The ground level of Eu³⁺, $^7F_0$, acquires some $^7F_2$, $M=0$ character in an axial crystal field $B_{20}\sum_i C^2_0(i)$. First-order theory in LS coupling gives its weight as

$$w=\frac{4}{75}\left(\frac{B_{20}}{E_2}\right)^2,$$

where $E_2=1043$ cm⁻¹ is the free-ion height of $^7F_2$ in a model with round parameters. The solid curve shows the weight from diagonalizing the axial field within the $^7F_J$ levels, divided by $w$. The dashed curve keeps only $^7F_0$ and $^7F_2$, at fixed spacing.

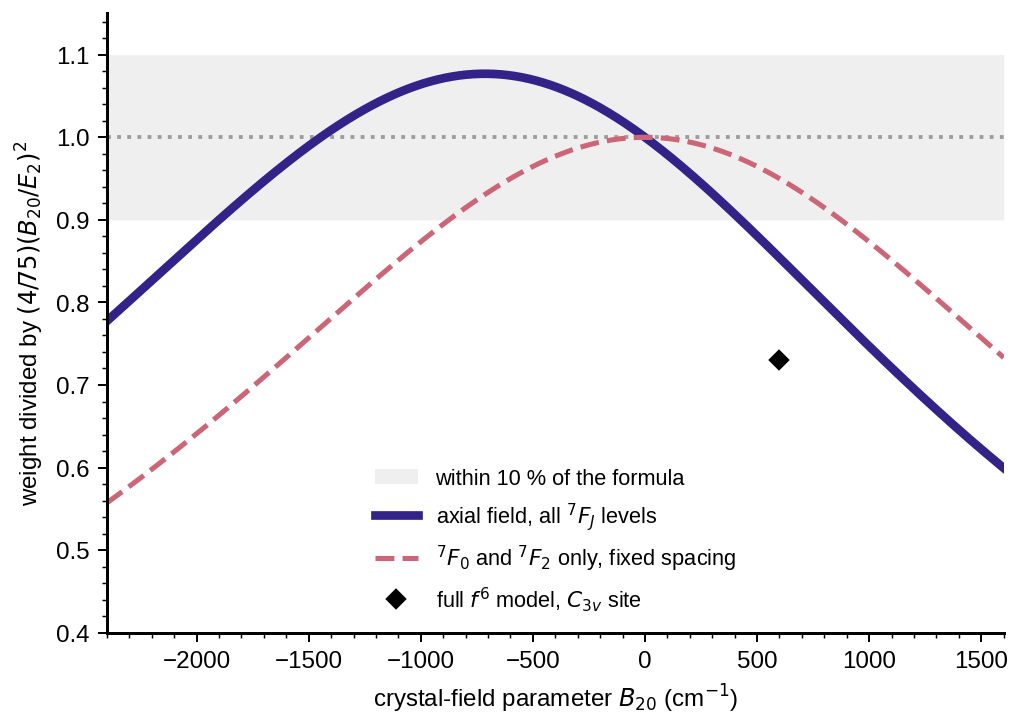

**For a purely axial rank-2 field, where can $w$ be trusted to 10 %, and what decides this?**

**A.** In a window symmetric about zero, set by the saturation of two-level mixing.

**B.** Wherever $w$ itself is below 2 %, since the admixture is then a small perturbation.

**C.** In a window much wider on the negative side, because the field shifts $^7F_2$, $M=0$ in proportion to $B_{20}$.

**D.** In a window much wider on the negative side, because $^7F_4$ repels $^7F_2$, $M=0$.

---

**Answer: C.** The solid curve stays inside the grey band from about $-1900$ to $+430$ cm⁻¹.

The clue is its slope at $B_{20}=0$. A tilt there requires a correction linear in the field, and the diagonal energy of $^7F_2$, $M=0$ supplies one: it moves by $\tfrac{11}{105}B_{20}$. Positive $B_{20}$ therefore widens the gap to the ground level, and negative $B_{20}$ narrows it.

The size fits too. At $+430$ cm⁻¹ the shift is 45 cm⁻¹, so the gap grows from 1043 to 1088 cm⁻¹ and the weight changes by a factor $(1043/1088)^2=0.92$. Multiply this by the height of the dashed curve at the same field, and the product lands close to the lower edge of the band, where the solid curve leaves it.

On the negative side the two effects oppose each other. The narrower gap raises the weight above $w$, while saturation lowers it. The solid curve rises, turns over before reaching the upper edge of the band, and falls again. The long negative range thus owes much to compensation between higher-order terms.

**Why the others fail**

**A** describes the dashed curve, which leaves the band near $\pm870$ cm⁻¹. With the spacing fixed, the sign of $B_{20}$ cannot matter. The resulting window is too generous for positive fields and too strict for negative ones.

**B** takes a small admixture as proof of a small relative error. At $+600$ cm⁻¹ the formula predicts only 1.8 %, yet the solid curve is already below the band. Now follow that curve left from zero to its second meeting with the dotted line. There $w$ is exact again, although it predicts an admixture of about 10 %. The relative error follows the change in the gap as well as the amount mixed in, so $w$ cannot serve as its own test of accuracy.

**D** has the right window but the wrong cause. Repulsion by $^7F_4$ pushes $^7F_2$ down towards the ground level, and to leading order it grows as $B_{20}^2$. It raises the weight for both signs of the field and cannot tilt the curve at zero.

The window belongs to the purely axial rank-2 field. The black diamond is a full $f^6$ calculation for a model $C_{3v}$ site that also has rank-4 and rank-6 parameters, and it lies well below the solid curve at the same $B_{20}$. For such a site, $B_{20}$ alone does not certify 10 % accuracy.